# From the local energy to Jastrow, backflow and three-body terms

**On the path average.** Take electrons and fixed protons in a periodic cell, with $H=-\lambda\nabla^2+V$ and $\lambda=\hbar^2/2m$. Here $\nabla$ acts on all electron coordinates $R$, and $V$ has finitely many Fourier components. For a smooth positive trial function $\Psi_n=e^{-U_n}$ with local energy $E_L^{(n)}=H\Psi_n/\Psi_n$, the product rule gives

$$\Psi_n^{-1}H(\Psi_nf)=-Lf+E_L^{(n)}f,\qquad L=\lambda\nabla^2-2\lambda\nabla U_n\cdot\nabla .$$

$L$ generates a walk with diffusion constant $\lambda$, drift $-2\lambda\nabla U_n$ and stationary density proportional to $\Psi_n^2$. Its time $t$ is an inverse energy. Since $e^{-\tau H}$ projects $\Psi_n$ onto the positive ground state $\Phi$, of energy $E_\Phi$, the Feynman–Kac theorem yields

$$\frac{\Phi(R)}{\Psi_n(R)}\propto\lim_{\tau\to\infty}\left\langle\exp\left(-\int_0^\tau\left[E_L^{(n)}(R_t)-E_\Phi\right]dt\right)\right\rangle ,$$

where the average runs over walks starting at $R$.

**On the word "smoothed".** The first-cumulant approximation replaces $\langle e^{-A}\rangle$ by $e^{-\langle A\rangle}$. Up to a constant, it gives $U_{n+1}=U_n+\delta U$ with

$$\delta U=\int_0^\infty\left\langle E_L^{(n)}(R_t)-\bar E_n\right\rangle dt,\qquad -L\,\delta U=E_L^{(n)}-\bar E_n .$$

The variational energy $\bar E_n$ is the stationary mean of $E_L^{(n)}$; subtracting it makes the integral converge. The second equation follows because the average at time $t$ is $e^{tL}$ acting on the function averaged. Putting $f=e^{-\delta U}$ in the product rule shows what the step leaves behind:

$$E_L^{(n+1)}=E_L^{(n)}+L\,\delta U-\lambda(\nabla\delta U)^2=\bar E_n-\lambda(\nabla\delta U)^2. \tag{1}$$

**On admitting plane waves.** Now let $\Psi=\exp(i\sum_j\mathbf k_j\cdot\mathbf r_j-U)$, with $U$ periodic and Bloch boundary conditions. Then

$$E_L=\lambda\sum_jk_j^2+V+\lambda\nabla^2U+2i\lambda\sum_j\mathbf k_j\cdot\nabla_jU-\lambda\sum_j(\nabla_jU)^2 ,$$

where the square involves no complex conjugation. We keep the phase in $E_L$ and choose to smooth with the free walk. Under free diffusion a mode $\exp(i\sum_j\mathbf q_j\cdot\mathbf r_j)$ decays at the rate $\lambda\sum_jq_j^2$. The smoothing operator $S$ therefore divides each mode by its rate and discards the constant.

As $S\lambda\nabla^2U=-U$ up to a constant, the step $U_{n+1}=U_n+SE_L^{(n)}$ becomes

$$U_{n+1}=SV+2i\lambda\,S\sum_j\mathbf k_j\cdot\nabla_jU_n-\lambda\,S\sum_j(\nabla_jU_n)^2. \tag{2}$$

A fixed point has constant $E_L$ and is an eigenfunction. Start from $U_0=0$ and count each power of $V$ or $\mathbf k$ as one degree. Subtracting successive steps shows that $U_{n+1}-U_n$ begins at degree $n+1$, so $U_2$ contains the formal series of the eigenfunction through degree two. At $\mathbf k=0$, restoring the drift changes $U_2$ from degree three onward.

**On where the three terms appear.** The first step gives the Jastrow exponent $U_1=SV$, a sum of pair functions $u$. A pair potential with Fourier coefficients $v_q$ gives $u_q=v_q/2\lambda q^2$ for two electrons. For an electron and a fixed proton it gives $u_q=v_q/\lambda q^2$, since one partner diffuses instead of two.

Because $S$ commutes with gradients, the second step is

$$U_2=U_1-i\sum_j\mathbf k_j\cdot\boldsymbol\xi_j+W,$$

$$\boldsymbol\xi_j=-2\lambda\nabla_jSU_1,\qquad W=-\lambda\,S\sum_j(\nabla_jU_1)^2. \tag{3}$$

The cross term thus shifts each plane wave from $\mathbf r_j$ to $\mathbf r_j+\boldsymbol\xi_j$: this is backflow, of gradient form. The functions $U_1$, $SU_1$ and $W$ are symmetric in the electrons and independent of the $\mathbf k_j$. Antisymmetrising therefore gives $e^{-U_1-W}$ times one determinant $\det[e^{i\mathbf k_l\cdot(\mathbf r_j+\boldsymbol\xi_j)}]$ per spin.

**On the smallest model.** A three-body term needs three particles. Take one electron and the two protons of the cubic cell of bcc hydrogen, with $r_s$ = 1.31 and cell edge $a=(8\pi/3)^{1/3}r_sa_0$, where $a_0$ is the Bohr radius. As the model assumption, keep a single pair $\pm\mathbf G$ of the Coulomb interaction, the (110) component with $G=2\pi\sqrt2/a$. Let $x$ and $k$ lie along $\mathbf G$, and put the protons at $X_1,X_2$:

$$V=-w\sum_{p=1}^2\cos\theta_p,\qquad \theta_p=G(x-X_p),\qquad w=\frac{2e^2}{\varepsilon_0a^3G^2}.$$

Define $g=w/\lambda G^2$ and $\kappa=k/G$. Then $a$ = 2.66 $a_0$, $w$ = 3.26 eV, $\lambda G^2$ = 152 eV and $g$ = 0.0215. All numbers here belong to this model.

**On carrying out the two steps.** The potential has the single decay rate $\lambda G^2$, so

$$U_1=-g\sum_p\cos\theta_p,\qquad \xi=-\frac{2}{G^2}\partial_xU_1=-\frac{2g}{G}\sum_p\sin\theta_p .$$

The source of $W$ contains

$$(\partial_xU_1)^2=\frac{g^2G^2}{2}\sum_{p,p'}\left[\cos(\theta_p-\theta_{p'})-\cos(\theta_p+\theta_{p'})\right].$$

The first cosine is independent of $x$, and the second decays at the rate $4\lambda G^2$. Hence

$$W=\frac{g^2}{8}\sum_{p,p'}\cos(\theta_p+\theta_{p'})=-\frac{(\partial_xU_1)^2}{4G^2}+\text{const}. \tag{4}$$

This is the polarisation form: the square of a sum of pair vectors centred on the electron. It is no sum of pair functions, because $\partial_x\partial_{X_1}\partial_{X_2}W$ does not vanish identically.

On the bcc sites both $GX_p$ are multiples of $2\pi$. With $\theta=Gx$,

$$\ln\Psi_2=i\kappa\theta+\underbrace{2g\cos\theta}_{\text{Jastrow}}-\underbrace{4ig\kappa\sin\theta}_{\text{backflow}}-\underbrace{\tfrac12g^2\cos2\theta}_{\text{three-body}} . \tag{5}$$

The Jastrow amplitude is $2g$ = 0.0429, the largest displacement is $4g/G$ = 0.0257 $a_0$, and the three-body amplitude is $g^2/2$ = 2.30 × 10⁻⁴.

**On checking without a walk.** Write the lowest Bloch state as $\Phi=\sum_mc_me^{i(\kappa+m)\theta}$, with $c_0=1$, $|\kappa|<1/2$ and energy $\epsilon\lambda G^2$. The Schrödinger equation reads

$$[(\kappa+m)^2-\epsilon]\,c_m=g\,(c_{m-1}+c_{m+1}). \tag{6}$$

To leading order in $g$, $c_{\pm1}=g/(1\pm2\kappa)$ and $c_{\pm2}=gc_{\pm1}/[4(1\pm\kappa)]$. In the logarithm, the second harmonics have coefficients $c_{\pm2}-c_{\pm1}^2/2$, so up to a constant

$$\ln\Phi=i\kappa\theta+g\,\frac{2\cos\theta-4i\kappa\sin\theta}{1-4\kappa^2}-\frac{g^2}{4}\sum_\pm\frac{e^{\pm2i\theta}}{(1\pm\kappa)(1\pm2\kappa)^2}+O(g^3).$$

Its terms in $g$, $g\kappa$ and $g^2$ are those of (5), coefficient for coefficient.

**On what each factor gains.** For $\Psi=e^{-A+i\varphi}$ with real $A$ and $\varphi$, and with primes denoting $\partial_\theta$,

$$\frac{\bar E}{\lambda G^2}=\frac{\int_0^{2\pi}e^{-2A}\,(A'^2+\varphi'^2-2g\cos\theta)\,d\theta}{\int_0^{2\pi}e^{-2A}\,d\theta}.$$

At $\kappa=0$ the Jastrow function has $E_L=-4g^2\lambda G^2\sin^2\theta$, as (1) requires. Its mean is $\bar E_1=-g\lambda G^2I_1(4g)/I_0(4g)$, with $I_\nu$ the modified Bessel functions. The table gives $\bar E$ in meV above the lowest eigenvalue of (6), diagonalised with $|m|\le6$, as the terms of (5) are added.

| Trial function | $\kappa=0$ | $\kappa$ = 0.1 |
|---|---|---|
| Plane wave | 140 | 145 |
| With Jastrow | 0.0161 | 5.82 |
| With backflow as well | 0.0161 | 0.245 |
| With three-body term as well | 3.27 × 10⁻⁵ | 0.230 |

At $\kappa=0$ the backflow factor equals one. At $\kappa$ = 0.1 it gains more energy than the three-body term.

The three-body term removes most of the remaining error only near $\kappa=0$, backflow takes over as $\kappa$ grows, and all three factors leave most of the plane-wave error in place as $\kappa$ approaches the Bragg plane at $1/2$. The curves show $\bar E$ above the lowest eigenvalue of (6) for the four trial functions of the table at $g$ = 0.0215, with the eigenvalue here expanded through order $g^6$.

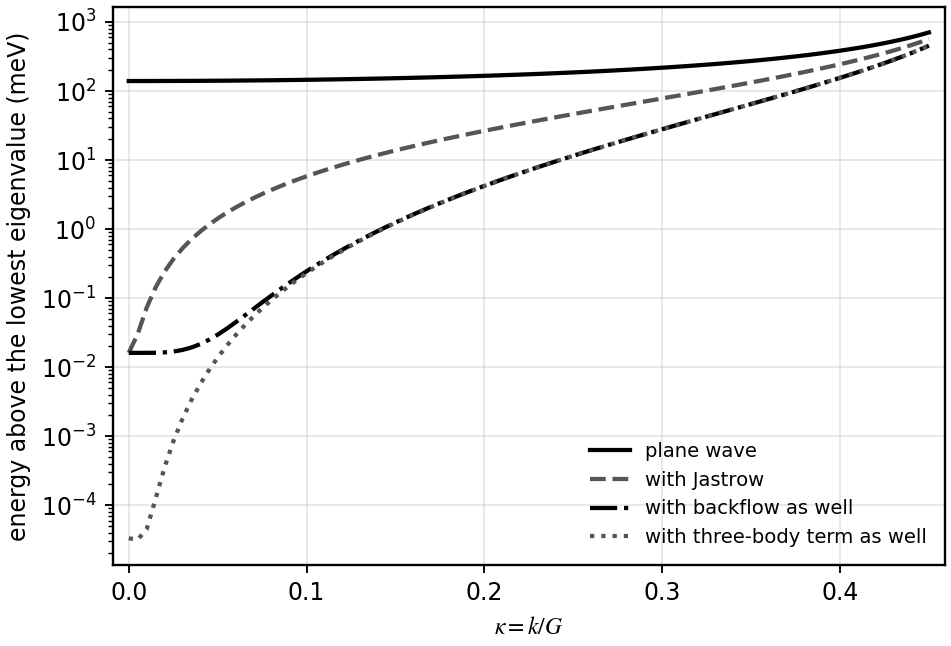

**On convergence.** To first order in $g$, (2) sends the coefficient $b_n^\pm$ of $e^{\pm i\theta}$ in $-U_n$ to $b_{n+1}^\pm=g\mp2\kappa b_n^\pm$. Therefore

$$b_n^\pm=g\,\frac{1-(\mp2\kappa)^n}{1\pm2\kappa}.$$

These amplitudes converge for $|k|<G/2$, inside the Bragg planes, with relative error $|2\kappa|^n$. The unpolarised free-electron Fermi wave number at this density is $k_F=(6\pi^2)^{1/3}/a$, so $2k_F/G$ = 0.877. At $k=k_F$ the amplitudes still converge, but the backflow step leaves a relative error of 0.770.

**On what carries over to many electrons.** The pair form of $U_1$ and the gradient form of $\boldsymbol\xi_j$ in (3) hold for any number of particles and modes. The perfect square (4) needs more. In $(\nabla_jU_1)^2$, two partners of electron $j$ contribute modes with weights $\mathbf q\cdot\mathbf q'\,u_qu_{q'}$. Smoothing divides these by $\lambda|\mathbf q+\mathbf q'|^2$ if both partners are protons, and by $\lambda(|\mathbf q+\mathbf q'|^2+q^2+q'^2)$ if they are two different electrons.

Both divisors depend on the angle between $\mathbf q$ and $\mathbf q'$, whereas the square of a sum of central pair vectors has weights $\mathbf q\cdot\mathbf q'\,f(q)f(q')$. For a general set of modes, the polarisation form is thus a further approximation, which replaces the divisor by a product of a function of $q$ and the same function of $q'$. In the model the non-constant modes have $\mathbf q=\mathbf q'=\pm\mathbf G$ and share one divisor, so (4) holds without that approximation.